# The piecewise parabolic double well and its ground splitting

## Statement

A particle of mass $m$ obeys the nonrelativistic Schrödinger equation on the whole line, in the potential

$$V(x)=\tfrac12 m\omega^2\,(|x|-a)^2,\qquad a>0 .$$

Two parabolas with minima at $x=\pm a$ meet at $x=0$ in a cusp of height $V_0=\tfrac12 m\omega^2a^2$. The oscillator length $l$, the reduced half-separation $b$ and a real energy index $\nu$ are defined by

$$l=\sqrt{\frac{\hbar}{m\omega}},\qquad b=\frac al,\qquad E=\hbar\omega\left(\nu+\tfrac12\right),$$

so that $b^2=2V_0/(\hbar\omega)$. The parabolic cylinder function $D_\nu(z)$ is the solution of Weber's equation

$$D_\nu''(z)+\left(\nu+\tfrac12-\tfrac14z^2\right)D_\nu(z)=0 \tag{1}$$

that behaves as $z^\nu e^{-z^2/4}$ for $z\to+\infty$. A prime denotes the derivative with respect to the argument.

**Levels.** For every $b>0$ the levels are the roots $\nu$ of

$$D_\nu'(-\sqrt2\,b)=0\quad\text{(even states)},\qquad D_\nu(-\sqrt2\,b)=0\quad\text{(odd states)}. \tag{2}$$

**Splitting.** Let $\nu_+$ be the lowest even root and $\nu_-$ the lowest odd root. For $b\to\infty$ the ground splitting $\Delta=\hbar\omega(\nu_--\nu_+)$ is

$$\Delta=\Delta_\infty\left[1+O(b^{-2})\right],\qquad \Delta_\infty=\frac{2}{\sqrt\pi}\,\hbar\omega\,\frac al\,e^{-a^2/l^2}. \tag{3}$$

**Two-state model.** In the space spanned by the oscillator ground states of the two parabolas, whose overlap is $S=e^{-b^2}$, the splitting is

$$\Delta_2=\Delta_\infty\,\frac{1-S+\sqrt\pi\,b\,\operatorname{erfc}b}{1-S^2}, \tag{4}$$

where $\operatorname{erfc}b=(2/\sqrt\pi)\int_b^\infty e^{-t^2}dt$. The ratio $\Delta_2/\Delta_\infty$ tends to 1 for $b\to\infty$. Two basis functions, the fewest that can give a splitting, therefore reproduce both the exponent and the prefactor of (3).

## Proof of the level conditions

The potential is continuous and grows without bound, so the spectrum is discrete and each eigenfunction $\psi$ is continuous together with $\psi'$. Bound states on a line are nondegenerate and $V$ is even, so each has a definite parity. By the oscillation theorem the ground state is even and the first excited state is odd.

For $x>0$ put $z=\sqrt2\,(x-a)/l$. The Schrödinger equation becomes

$$-\frac{d^2\psi}{dz^2}+\tfrac14z^2\psi=\left(\nu+\tfrac12\right)\psi ,$$

which is (1). Normalisability at $x\to+\infty$ selects $\psi\propto D_\nu(z)$, and parity fixes $\psi$ for $x<0$. The even continuation has a continuous derivative at the origin if and only if $\psi'(0)=0$. The odd continuation is continuous there if and only if $\psi(0)=0$. Since $x=0$ corresponds to $z=-\sqrt2\,b$, these are the conditions (2).

## The two-state model in closed form

With $\xi=x/l$ and energies in units of $\hbar\omega$, the Hamiltonian and the two normalised basis functions are

$$h=-\frac12\frac{d^2}{d\xi^2}+\frac12(|\xi|-b)^2,\qquad \varphi_{R,L}=\pi^{-1/4}e^{-(\xi\mp b)^2/2},$$

with the upper sign for the right well $R$. Their product is $\varphi_L\varphi_R=\pi^{-1/2}e^{-b^2}e^{-\xi^2}$, which integrates to $S=e^{-b^2}$.

The function $\varphi_R$ is the ground state of the parabola $\tfrac12(\xi-b)^2$. The potential equals this parabola for $\xi>0$ and differs from it by $\tfrac12(\xi+b)^2-\tfrac12(\xi-b)^2=2b\xi$ for $\xi<0$. With the unit step function $\theta$,

$$h\varphi_R=\tfrac12\varphi_R+2b\,\xi\,\theta(-\xi)\,\varphi_R .$$

Hence $\langle\varphi_R|h|\varphi_R\rangle=\tfrac12+J$ and $\langle\varphi_L|h|\varphi_R\rangle=\tfrac12S+K$, where

$$J=\frac{2b}{\sqrt\pi}\int_{-\infty}^0\xi\,e^{-(\xi-b)^2}d\xi=b^2\operatorname{erfc}b-\frac{bS}{\sqrt\pi},$$

$$K=\frac{2bS}{\sqrt\pi}\int_{-\infty}^0\xi\,e^{-\xi^2}d\xi=-\frac{bS}{\sqrt\pi}.$$

Reflection symmetry gives the other two elements. Write the model's energy as $\tilde\nu+\tfrac12$. The Rayleigh–Ritz equations for $c_R\varphi_R+c_L\varphi_L$ are then

$$\begin{pmatrix}J&K\\K&J\end{pmatrix}\begin{pmatrix}c_R\\c_L\end{pmatrix}=\tilde\nu\begin{pmatrix}1&S\\S&1\end{pmatrix}\begin{pmatrix}c_R\\c_L\end{pmatrix}.$$

The eigenvectors are $(1,\pm1)$, with eigenvalues $\tilde\nu_\pm=(J\pm K)/(1\pm S)$, that is

$$\tilde\nu_+=\frac{b^2\operatorname{erfc}b-2bS/\sqrt\pi}{1+S},\qquad \tilde\nu_-=\frac{b^2\operatorname{erfc}b}{1-S}. \tag{5}$$

Their difference is $2(JS-K)/(1-S^2)$. Inserting $J$ and $K$ and using $\Delta_\infty=2\hbar\omega|K|$ gives (4).

To take the limit, multiply the integrand of $\operatorname{erfc}b$ by $t/b\ge1$. This gives $0<\sqrt\pi\,b\operatorname{erfc}b<S$, and so

$$\frac1{1+S}<\frac{\Delta_2}{\Delta_\infty}<\frac1{1-S^2}.$$

Both bounds tend to 1 for $b\to\infty$.

The combinations $\varphi_R\pm\varphi_L$ are trial functions of definite parity, so the variational principle applies to each parity separately. Together with $V\ge0$ it gives

$$-\tfrac12<\nu_\pm\le\tilde\nu_\pm . \tag{6}$$

## Proof of the splitting for the full problem

The connection formula for parabolic cylinder functions expresses $D_\nu(-z)$ through a decaying and a growing solution of (1). For $z\to+\infty$, uniformly for bounded real $\nu$, it reads

$$D_\nu(-z)=\cos(\pi\nu)\,z^\nu e^{-z^2/4}\left[1+O(z^{-2})\right]+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,z^{-\nu-1}e^{z^2/4}\left[1+O(z^{-2})\right].$$

Each of the two expansions may be differentiated. To leading order this multiplies the first term by $-z/2$ and the second by $+z/2$. At $z=\sqrt2\,b$ the even condition therefore makes the two terms equal to leading order, and the odd condition makes them opposite:

$$\frac1{\Gamma(-\nu_\pm)}=\pm\frac{\cos(\pi\nu_\pm)}{\sqrt{2\pi}}\,z^{2\nu_\pm+1}e^{-z^2/2}\left[1+O(z^{-2})\right].$$

By (5), $\tilde\nu_\pm\to0$, so (6) confines $\nu_\pm$ to the interval $(-\tfrac12,\tfrac12)$ for large $b$. The right side is then exponentially small. On the closure of that interval $1/\Gamma(-\nu)$ has a single zero, at $\nu=0$, where it equals $-\nu+O(\nu^2)$. Thus $\nu_\pm$ are exponentially small, and $\cos(\pi\nu_\pm)$ and $z^{2\nu_\pm}$ can be replaced by 1 within the stated error. The result is

$$\nu_\pm=\mp\frac{b}{\sqrt\pi}\,e^{-b^2}\left[1+O(b^{-2})\right],$$

and the difference of the two roots gives (3).

## Numerical comparison

For $\nu<1$ the function $D_\nu$ is expressed through Kummer's confluent hypergeometric function $M={}_1F_1$ by

$$D_\nu(-\sqrt2\,y)=\frac{2^{\nu/2}\sqrt\pi}{\Gamma\!\left(\frac{1-\nu}2\right)}\,e^{-y^2/2}\,u(y),$$

$$u(y)=M\!\left(-\tfrac\nu2,\tfrac12,y^2\right)-\nu R_\nu\,y\,M\!\left(\tfrac{1-\nu}2,\tfrac32,y^2\right),\qquad R_\nu=\frac{\Gamma\!\left(\frac{1-\nu}2\right)}{\Gamma\!\left(1-\frac\nu2\right)} .$$

Differentiation gives

$$u'(y)=-\nu\left[2y\,M\!\left(1-\tfrac\nu2,\tfrac32,y^2\right)+R_\nu\,M\!\left(\tfrac{1-\nu}2,\tfrac12,y^2\right)\right].$$

The conditions (2) become $u'(b)=b\,u(b)$ for even states and $u(b)=0$ for odd states. The table sets their lowest roots beside the two-state values (5), and compares the splittings (4) and (3) with $\Delta$.

| $b$ | $\nu_+$ | $\tilde\nu_+$ | $\nu_-$ | $\tilde\nu_-$ | $\Delta/\hbar\omega$ | $\Delta_2/\Delta$ | $\Delta_\infty/\Delta$ |
|---|---|---|---|---|---|---|---|
| 1 | −0.191 | −0.188 | 0.234 | 0.249 | 0.425 | 1.0295 | 0.9772 |
| 2 | −0.0243 | −0.0222 | 0.0179 | 0.0191 | 0.0422 | 0.9788 | 0.9801 |
| 3 | −2.24 × 10⁻⁴ | −2.19 × 10⁻⁴ | 1.95 × 10⁻⁴ | 1.99 × 10⁻⁴ | 4.20 × 10⁻⁴ | 0.9953 | 0.9953 |
| 4 | −2.63 × 10⁻⁷ | −2.61 × 10⁻⁷ | 2.45 × 10⁻⁷ | 2.47 × 10⁻⁷ | 5.09 × 10⁻⁷ | 0.9988 | 0.9988 |

In every row the two-state levels lie above the corresponding roots, as (6) requires. The error of $\Delta_2$ is the difference of two positive errors and can have either sign: $\Delta_2$ exceeds $\Delta$ at $b=1$ and falls below it at $b=2$. Both $\Delta_2$ and $\Delta_\infty$ lie within 5 percent of $\Delta$ in all four rows, and within 1 percent at $b=3$ and $b=4$.

The plot below shows $\Delta_2/\Delta$ and $\Delta_\infty/\Delta$ as continuous functions of $b$, their only parameter, with $\Delta$ taken from the roots of (2). The two-state ratio crosses 1 between $b=1$ and $b=2$, while the asymptotic ratio drops quickly once $b$ falls below 1. Beyond $b\approx2$ the two curves nearly coincide and approach 1 from below.

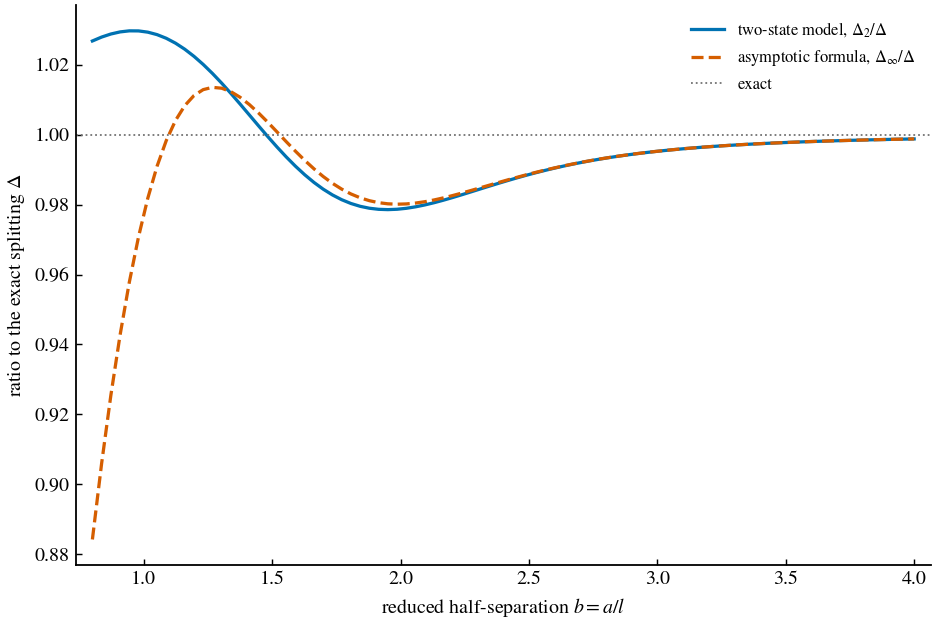

## Example: an electron in a double quantum dot

Consider a model semiconductor with a single parabolic band. The confinement is taken to be the sum of $V(x)$ and a transverse potential. Both levels of the doublet have the same transverse state, whose energy cancels in the splitting. The assumed parameters are an effective mass of 0.2 electron masses, a level spacing $\hbar\omega$ of 3 meV for the single parabola, and a half-separation $a$ of 25 nm.

The oscillator length is then 11.3 nm, and $b$ is 2.22. The barrier height $V_0$ is 7.38 meV. The two lowest levels lie below it, at 1.468 meV and 1.524 meV. The three expressions for the splitting of this model give:

| Expression | Splitting (meV) |
|---|---|
| $\Delta$, from the roots of (2) | 0.0557 |
| $\Delta_2$, from (4) | 0.0547 |
| $\Delta_\infty$, from (3) | 0.0547 |

Let $\psi_+$ and $\psi_-$ be the normalised even and odd eigenfunctions of the doublet, both chosen positive for $x>0$. The state $(\psi_++\psi_-)/\sqrt2$ has the greater part of its probability in the right dot. Its two components acquire a relative phase $\Delta\,t/\hbar$ in a time $t$. At $t=\pi\hbar/\Delta$ it has become, up to an overall phase, its mirror image $(\psi_+-\psi_-)/\sqrt2$. For the assumed parameters this transfer from one dot to the other takes 37.1 ps.